# Instantaneous diffusion in the Hahn echo of a donor ensemble

A Hahn echo, $\pi/2-\tau-\theta-\tau-\text{echo}$, cancels any shift of the precession frequency that is the same in both free intervals. The dipolar shift from a neighbouring donor is not of this kind when the neighbour is also resonant with the refocusing pulse. The pulse can flip the neighbour, and the shift then changes sign halfway through the sequence. The resulting loss of echo is called **instantaneous diffusion**.

For randomly placed resonant electron spins of number density $n$ and a refocusing pulse of angle $\theta$, the echo at time $2\tau$ is multiplied by

$$
E=\exp\left(-\frac{2\tau}{T_{\rm ID}}\right),\qquad
\frac{1}{T_{\rm ID}}=\frac{\pi\mu_0\gamma_e^2\hbar}{9\sqrt3}\,n\,\sin^2\frac{\theta}{2}. \tag{1}
$$

Route A derives this by propagating spin operators for a fixed arrangement of donors and then averaging over positions. Route B derives it by finding the probability distribution of the frequency jump that the pulse causes.

## Model and conventions

We use SI units and angular frequencies. Spin operators are dimensionless, $S^z$ has eigenvalues $\pm1/2$, and $S^\pm=S^x\pm iS^y$. The magnitude of the gyromagnetic ratio is $\gamma_e=g\mu_B/\hbar$, and the static field points along $z$. Each free interval lasts $\tau$, and $T_{\rm ID}$ is defined against the total time $2\tau$. Two abbreviations recur:

$$
D=\frac{\mu_0\gamma_e^2\hbar}{4\pi},\qquad \lambda=\sin^2\frac{\theta}{2}.
$$

**P1. Spins.** Each donor carries an electron spin 1/2 with an isotropic $g$ factor and acts as a point dipole at a fixed position. There is no relaxation during the sequence.

**P2. Coupling.** The Zeeman frequency is taken as large against the dipolar couplings. We therefore keep the part of the dipolar interaction that commutes with the total $S^z$,

$$
\hbar b_{jk}\left[S_j^zS_k^z-\tfrac14\left(S_j^+S_k^-+S_j^-S_k^+\right)\right],\qquad
b_{jk}=D\,\frac{1-3\cos^2\chi_{jk}}{r_{jk}^3}. \tag{2}
$$

Here $r_{jk}$ is the distance between the spins and $\chi_{jk}$ is the angle between their connecting line and the field. Each spin also has an offset $\delta_j$ from the frequency of the rotating frame. The differences $\delta_j-\delta_k$ are taken as large against $b_{jk}$, and the flip-flop term in (2) is dropped. In the rotating frame this leaves

$$
H/\hbar=\sum_j\delta_jS_j^z+\sum_{j<k}b_{jk}S_j^zS_k^z. \tag{3}
$$

**P3. Offsets.** The offsets include the hyperfine fields of all nuclei and are constant during the sequence. They are random, independent of one another and independent of position. Their spread is taken as so wide that the averages of $e^{i\delta_j\tau}$ and $e^{2i\delta_j\tau}$ can be set to zero. For a Gaussian line of standard deviation $\sigma$ these averages have magnitudes $e^{-\sigma^2\tau^2/2}$ and $e^{-2\sigma^2\tau^2}$, so the premise is the limit $\sigma\tau\gg1$.

**P4. Pulses.** Both pulses are instantaneous. They rotate every *resonant* spin by the nominal angle and leave all other spins, the *spectators*, untouched. The first pulse turns the equilibrium polarisation from the field axis to $x$. The second is a rotation by $\theta$ about $x$.

**P5. Positions.** The resonant spins are placed independently and uniformly in three dimensions, with density $n$, in a sample whose size tends to infinity in all directions. Their positions thus form a Poisson process.

We follow one resonant spin, labelled 0, call the others its partners, and write $b_k=b_{0k}$. The echo factor $E$ is the averaged transverse signal of spin 0 at time $2\tau$, divided by the value it would have with all couplings set to zero.

## Route A: operator evolution and a spatial average

### A1. Initial state and signal

We take the spins as uncorrelated before the sequence, with polarisation $p\neq0$. After the first pulse each resonant spin has the density matrix $\tfrac12+pS^x$, so that

$$
\langle S^\pm\rangle=\frac p2,\qquad \langle S^z\rangle=0.
$$

The signal is the expectation value of $U^\dagger S_0^+U$ in this product state, where

$$
U=e^{-iH\tau/\hbar}\,R\,e^{-iH\tau/\hbar},\qquad
R=\prod_{j\ \rm resonant}e^{-i\theta S_j^x}.
$$

In this Heisenberg picture we work from the inside outwards: second interval, pulse, first interval.

### A2. The second interval

The Hamiltonian (3) is diagonal in the $S^z$ basis. Raising spin 0 changes its eigenvalue by $\hbar(\delta_0+\sum_kb_kS_k^z)$, and therefore

$$
e^{iH\tau/\hbar}S_0^\pm e^{-iH\tau/\hbar}
=S_0^\pm\,e^{\pm i\delta_0\tau}\prod_{k\ne0}\left(c_k\pm2is_kS_k^z\right), \tag{4}
$$

with $c_k=\cos(b_k\tau/2)$ and $s_k=\sin(b_k\tau/2)$. Each bracket is the exponential $e^{\pm ib_k\tau S_k^z}$, expanded with $(S_k^z)^2=1/4$. The upper sign gives the operator that enters the pulse.

### A3. The pulse

The rotation acts on spin 0 and on each resonant partner:

$$
R^\dagger S_0^+R=\cos^2\frac\theta2\,S_0^++\sin^2\frac\theta2\,S_0^--i\sin\theta\,S_0^z, \tag{5}
$$

$$
R^\dagger S_k^zR=\cos\theta\,S_k^z+\sin\theta\,S_k^y. \tag{6}
$$

Equation (5) produces the echo. Equation (6) is the action of the same pulse on the partners, and it produces the decay.

### A4. The first interval and the offset average

The offset part of $H$ commutes with the dipolar part. Over the first interval it multiplies each $S_j^\pm$ by $e^{\pm i\delta_j\tau}$ and leaves each $S_j^z$ unchanged.

Together with the factor $e^{i\delta_0\tau}$ from the second interval, the three terms of (5) then carry the phases $e^{2i\delta_0\tau}$, $1$ and $e^{i\delta_0\tau}$. By P3 the first and third average to zero, and the $S_0^-$ term remains. In the same way, any term that contains the $S_k^y$ of (6) carries $e^{\pm i\delta_k\tau}$ and vanishes in the average over $\delta_k$.

We apply the lower sign of (4) to the remaining $S_0^-$. The operators $S_k^z$ commute with $H$, so the averaged operator is

$$
\lambda\,S_0^-\prod_{k\neq0}\left(c_k+2is_k\cos\theta\,S_k^z\right)\left(c_k-2is_kS_k^z\right).
$$

Multiplying out, the factor of partner $k$ is

$$
c_k^2+s_k^2\cos\theta+2ic_ks_k(\cos\theta-1)\,S_k^z. \tag{7}
$$

For a spectator the rotation angle is zero and (7) equals 1, whatever its polarisation. For a resonant partner $\langle S_k^z\rangle=0$, and the expectation value is

$$
c_k^2+s_k^2\cos\theta=1-2\lambda s_k^2=1-\lambda\,(1-\cos b_k\tau).
$$

Without couplings the signal would be $\lambda p/2$. Dividing by it gives the echo factor of a fixed arrangement of donors:

$$
E_{\rm fixed}=\prod_{k\ \rm resonant}\left[1-\lambda\,(1-\cos b_k\tau)\right]. \tag{8}
$$

The polarisation has cancelled, and the couplings among the partners do not appear.

### A5. The average over positions

Place $N$ resonant partners independently in a volume $V$ around spin 0. The average of the product (8) is the $N$th power of the average of one factor. In the limit $N,V\to\infty$ at fixed $n=N/V$,

$$
E=\lim_{N\to\infty}\left[1-\frac{n\lambda J}{N}\right]^N=e^{-n\lambda J},\qquad
J=\int\left[1-\cos b(\mathbf r)\tau\right]d^3r. \tag{9}
$$

The integrand is bounded at small $r$ and falls as $r^{-6}$ at large $r$. Hence $J$ converges without a cutoff, and its limit does not depend on the shape of the sample.

With $\xi=\cos\chi$ and $v=r^3$, the volume element after the azimuthal integration is $(2\pi/3)\,d\xi\,dv$. Writing $a=D\tau\,|1-3\xi^2|$ and substituting $x=a/v$, the radial integral becomes

$$
\int_0^\infty\left(1-\cos\frac av\right)dv
=a\int_0^\infty\frac{1-\cos x}{x^2}\,dx
=a\int_0^\infty\frac{\sin x}{x}\,dx=\frac{\pi a}{2}.
$$

The second step is an integration by parts, and the last is Dirichlet's integral. The angular integrand changes form at $|\xi|=1/\sqrt3$:

$$
\int_{-1}^1|1-3\xi^2|\,d\xi
=2\Big[\xi-\xi^3\Big]_0^{1/\sqrt3}+2\Big[\xi^3-\xi\Big]_{1/\sqrt3}^1
=\frac{8}{3\sqrt3}.
$$

Collecting the factors,

$$
J=\frac{2\pi}{3}\cdot\frac{\pi D\tau}{2}\cdot\frac{8}{3\sqrt3}=\frac{8\pi^2}{9\sqrt3}\,D\tau. \tag{10}
$$

The exponent in (9) is linear in $\tau$. Setting $n\lambda J=2\tau/T_{\rm ID}$ gives

$$
\frac1{T_{\rm ID}}=\frac{4\pi^2}{9\sqrt3}\,Dn\lambda,
$$

and inserting $D=\mu_0\gamma_e^2\hbar/4\pi$ gives (1).

## Route B: the distribution of the frequency jump

### B1. The echo phase

We now treat spin 0 as a classical moment with transverse component $M_+=M_x+iM_y$. Each partner is a two-valued variable $m_k=\pm1/2$, constant between pulses. In the first interval $M_+$ advances in phase at the rate

$$
\omega_1=\delta_0+\sum_kb_km_k,
$$

and in the second at a rate $\omega_2$ given by the same expression with the values of $m_k$ after the pulse.

A rotation by $\theta$ about $x$ keeps $M_x$ and replaces $M_y$ by $M_y\cos\theta-M_z\sin\theta$. In complex form,

$$
M_+\to(1-\lambda)M_++\lambda M_+^*-iM_z\sin\theta.
$$

The conjugated term has its phase reversed and ends the sequence with the phase $(\omega_2-\omega_1)\tau$, from which $\delta_0$ cancels. The other two terms keep a dependence on $\delta_0$ and vanish by P3. Therefore

$$
E=\left\langle e^{i\Delta\tau}\right\rangle,\qquad\Delta=\omega_2-\omega_1. \tag{11}
$$

We take the pulse to flip each resonant partner independently, with the transition probability of an isolated spin,

$$
\left|\langle\downarrow|e^{-i\theta S^x}|\uparrow\rangle\right|^2=\sin^2\frac\theta2=\lambda.
$$

A partner that is not flipped adds nothing to $\Delta$. A flipped partner adds $\Delta_k=-2m_kb_k=\mp b_k$. The first pulse has left the resonant spins with no longitudinal polarisation, so we take the two signs as equally likely and independent from partner to partner.

Independent random selection from a Poisson process gives another Poisson process. The flipped partners are thus uniformly and independently placed with density $n\lambda$, and $\Delta=\sum_k\Delta_k$ runs over them.

### B2. Counting partners by strength

A flipped partner causes a jump larger in magnitude than $w$ if it lies inside the surface

$$
r^3=\frac Dw\,\left|1-3\cos^2\chi\right|.
$$

This surface encloses two polar lobes and an equatorial belt, which meet at $\cos^2\chi=1/3$. A cone of solid angle $d\Omega$ and length $r$ has volume $r^3d\Omega/3$, so one polar lobe has volume

$$
\frac{2\pi D}{3w}\int_{1/\sqrt3}^1(3\xi^2-1)\,d\xi=\frac{4\pi D}{9\sqrt3\,w},
$$

where $\xi=\cos\chi$. The function $1-3\cos^2\chi$ averages to zero over the sphere, so the belt has the same volume as the two lobes together. The whole enclosed volume is four times that of one lobe:

$$
V(w)=\frac Kw,\qquad K=\frac{16\pi}{9\sqrt3}\,D. \tag{12}
$$

Now label each flipped partner by the reciprocal of its jump, $u_k=1/\Delta_k$. The condition $|u_k|<u_0$ means $|\Delta_k|>1/u_0$, and by (12) it is met by $n\lambda Ku_0$ partners on average. This number is proportional to the length $2u_0$ of the interval, and both signs of $u_k$ are equally likely. The points $u_k$ therefore form a *uniform* Poisson process on the real line, with density

$$
\nu=\frac{n\lambda K}{2}. \tag{13}
$$

What remains is to find the distribution of $\Delta=\sum_k1/u_k$ for points scattered uniformly on a line.

### B3. Two properties of the Lorentzian

Let

$$
L_a(x)=\frac1\pi\,\frac{a}{x^2+a^2}=-\frac1\pi\,{\rm Im}\,\frac1{x+ia}
$$

be the normalised Lorentzian of half-width at half-maximum $a>0$.

*Reciprocals stay Lorentzian.* If $u$ has the density $L_W$, then $x=1/u$ has the density

$$
\frac{L_W(1/x)}{x^2}=\frac1\pi\,\frac{W}{1+W^2x^2}=L_{1/W}(x).
$$

*Half-widths add.* For ${\rm Im}\,z>0$, closing the contour in the lower half-plane around the pole at $x=-ia$ gives

$$
\int_{-\infty}^\infty\frac{L_a(x)}{z-x}\,dx=\frac1{z+ia}.
$$

Put $z=y+ia'$, take the imaginary part and multiply by $-1/\pi$. The result is

$$
\int_{-\infty}^\infty L_a(x)\,L_{a'}(y-x)\,dx=L_{a+a'}(y).
$$

A sum of independent Lorentzian variables is thus Lorentzian, with the sum of their half-widths.

### B4. The sum over partners

Consider a comparison ensemble of $Q$ independent points, each drawn from $L_W$ with $W=Q/(\pi\nu)$. Their mean density on the line is

$$
Q\,L_W(u)=\frac{\nu}{1+u^2/W^2}.
$$

By B3 each reciprocal has half-width $1/W$. The sum of the $Q$ reciprocals is then Lorentzian with half-width $Q/W=\pi\nu$, for every $Q$.

As $Q\to\infty$, $W$ grows without bound, and inside any fixed window $|u|<u_0$ the comparison points become a uniform Poisson process of density $\nu$. Inside the window they then have the same statistics as the physical points.

Outside the window both ensembles are symmetric in $u$ and have a density of at most $\nu$. In either one, the outside points contribute to the sum a term of zero mean and of variance at most

$$
2\int_{u_0}^\infty\frac{\nu}{u^2}\,du=\frac{2\nu}{u_0}.
$$

By Chebyshev's inequality this contribution tends to zero in probability as $u_0\to\infty$. The physical sum therefore has the same distribution as the comparison sum. With (12) and (13), the frequency jump has the density

$$
L_\Gamma(\Delta),\qquad\Gamma=\pi\nu=\frac{8\pi^2}{9\sqrt3}\,Dn\lambda. \tag{14}
$$

### B5. The echo

Insert (14) in (11) and close the contour in the upper half-plane around the pole at $\Delta=i\Gamma$:

$$
E=\int_{-\infty}^\infty L_\Gamma(\Delta)\,e^{i\Delta\tau}\,d\Delta=e^{-\Gamma\tau}.
$$

The jump acts over one interval $\tau$, whereas $T_{\rm ID}$ is defined against $2\tau$. Hence

$$
\frac1{T_{\rm ID}}=\frac\Gamma2=\frac{4\pi^2}{9\sqrt3}\,Dn\lambda
=\frac{\pi\mu_0\gamma_e^2\hbar}{9\sqrt3}\,n\,\sin^2\frac\theta2,
$$

which is again (1).

## What each route assumes

Both routes rest on P1 to P5, and these premises are the range of validity of (1). The routes differ in where they use them and in what they add.

| Ingredient | Route A | Route B |
|---|---|---|
| Description of the spins | Quantum spins in an initial product state | A classical moment among two-valued partners |
| No flip-flops (P2) | Makes $H$ diagonal, giving (4) | Keeps each $m_k$ constant between pulses |
| Wide offset spread (P3) | Selects the echo term and removes the partners' transverse terms | Selects the echo term; the partners have no transverse components by assumption |
| Action of the pulse (P4) | Unitary rotation of every resonant spin | Independent flips with probability $\lambda$, assumed |
| First pulse of angle $\pi/2$ (P4) | Removes the term in $S_k^z$ from (7) | Motivates equally likely signs of the jumps |
| Random positions (P5) | Used after (8), in the average (9) | Used from B1 on, to obtain a Poisson process |
| $r^{-3}$ coupling in three dimensions | Makes $J$ proportional to $\tau$ | Makes the density of the $u_k$ uniform |

Route A justifies the statistical assumptions of Route B. In Route B a partner contributes a jump of zero with probability $1-\lambda$, and jumps of $+b_k$ and $-b_k$ with probability $\lambda/2$ each. The average of its phase factor is

$$
(1-\lambda)+\frac\lambda2\left(e^{ib_k\tau}+e^{-ib_k\tau}\right)=1-\lambda\,(1-\cos b_k\tau),
$$

which is the factor that the quantum calculation gives in (8).

Each route also yields something of its own. Equation (8) was obtained without P5, so it holds for any given arrangement of donors. Route B gives the distribution of the jump and a count of the partners behind it. By (12), the mean number of flipped partners with $|b_k|\tau>1$ is $n\lambda K\tau=2\Gamma\tau/\pi$. When the echo has fallen to $1/e$, this number is $2/\pi$, which is less than one.

## Example: enriched silicon with phosphorus donors

Take a donor density $N_D$ of 10¹⁴ cm⁻³ and a $\pi$ refocusing pulse, so that $\lambda=1$. We model every donor as neutral, with an assumed $g$ factor of 2. Any host nuclear spins left after enrichment are taken as static. The donor nucleus is modelled as a static, unpolarised spin 1/2, whose hyperfine coupling splits the resonance into two lines of equal weight. The numbers below belong to this model.

The coupling constant $D$ is 3.26 × 10⁻¹³ cm³/s, and the coefficient of $n\lambda$ in (1) is 8.26 × 10⁻¹³ cm³/s. The typical donor spacing $N_D^{-1/3}$ is 215 nm.

- **All donors resonant.** With $n=N_D$, the rate $1/T_{\rm ID}$ is 82.6 s⁻¹ and $T_{\rm ID}$ is **12.1 ms**. The half-width of the jump distribution, $\Gamma/2\pi$, is 26.3 Hz.
- **One hyperfine line resonant.** The donors of the other line are spectators and drop out by (7). Then $n=N_D/2$, and $T_{\rm ID}$ is **24.2 ms**.

Let each line be Gaussian, with an assumed width $\sigma/2\pi$ of 100 kHz. The coupling at the typical spacing, relative to this width, is $DN_D/\sigma$ = 5.2 × 10⁻⁵. At the $1/e$ point for $n=N_D$, the product $\sigma\tau$ is 3800. The first is small and the second large, in the sense required by P2 and P3.

A smaller refocusing angle flips fewer partners and lengthens $T_{\rm ID}$. By (5) it also reduces the echo amplitude by the factor $\lambda$.

Combining the factor $\lambda$ from (5) with the decay (1) gives the echo amplitude $\lambda E$, plotted against $2\tau$ for three refocusing angles with all donors resonant, $n=N_D$ = 10¹⁴ cm⁻³. On the logarithmic scale each decay is a straight line that starts at $\lambda$ and falls with a slope proportional to $\lambda$, so the lines cross. Beyond $2\tau$ = 16.8 ms, a $\pi/2$ refocusing pulse leaves a larger echo than a $\pi$ pulse.

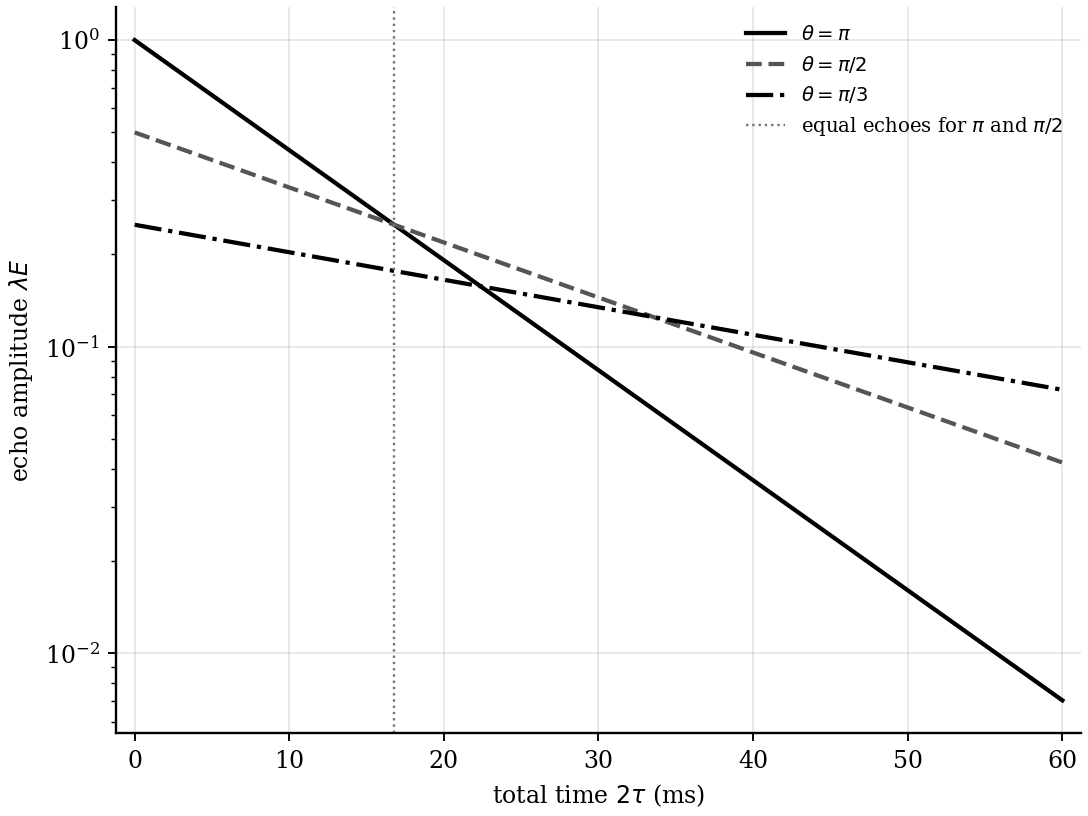

| $\theta$ | $\lambda$ | $T_{\rm ID}$ for $n=N_D$ (ms) | $T_{\rm ID}$ for $n=N_D/2$ (ms) |
|---|---|---|---|
| $\pi$ | 1 | 12.1 | 24.2 |
| $\pi/2$ | 1/2 | 24.2 | 48.4 |
| $\pi/3$ | 1/4 | 48.4 | 96.8 |

Static nuclear fields enter through the offsets, which cancel from the echo. Within P1 to P5, further isotopic enrichment therefore leaves $T_{\rm ID}$ unchanged at fixed $n$ and $\theta$. To reach a $T_{\rm ID}$ of 1 s with a $\pi$ pulse, the resonant density has to be lowered to 1.21 × 10¹² cm⁻³.

Suppose finally that an independent process multiplies the echo by $e^{-2\tau/T_0}$, with $T_0$ independent of $\theta$. The total decay rate is then

$$
\frac1{T_2}=\frac1{T_0}+\frac{\pi\mu_0\gamma_e^2\hbar}{9\sqrt3}\,n\,\sin^2\frac\theta2.
$$

As a function of $\sin^2(\theta/2)$ this is a straight line. Its slope gives the resonant density $n$, and its intercept gives the rate $1/T_0$ that remains without instantaneous diffusion.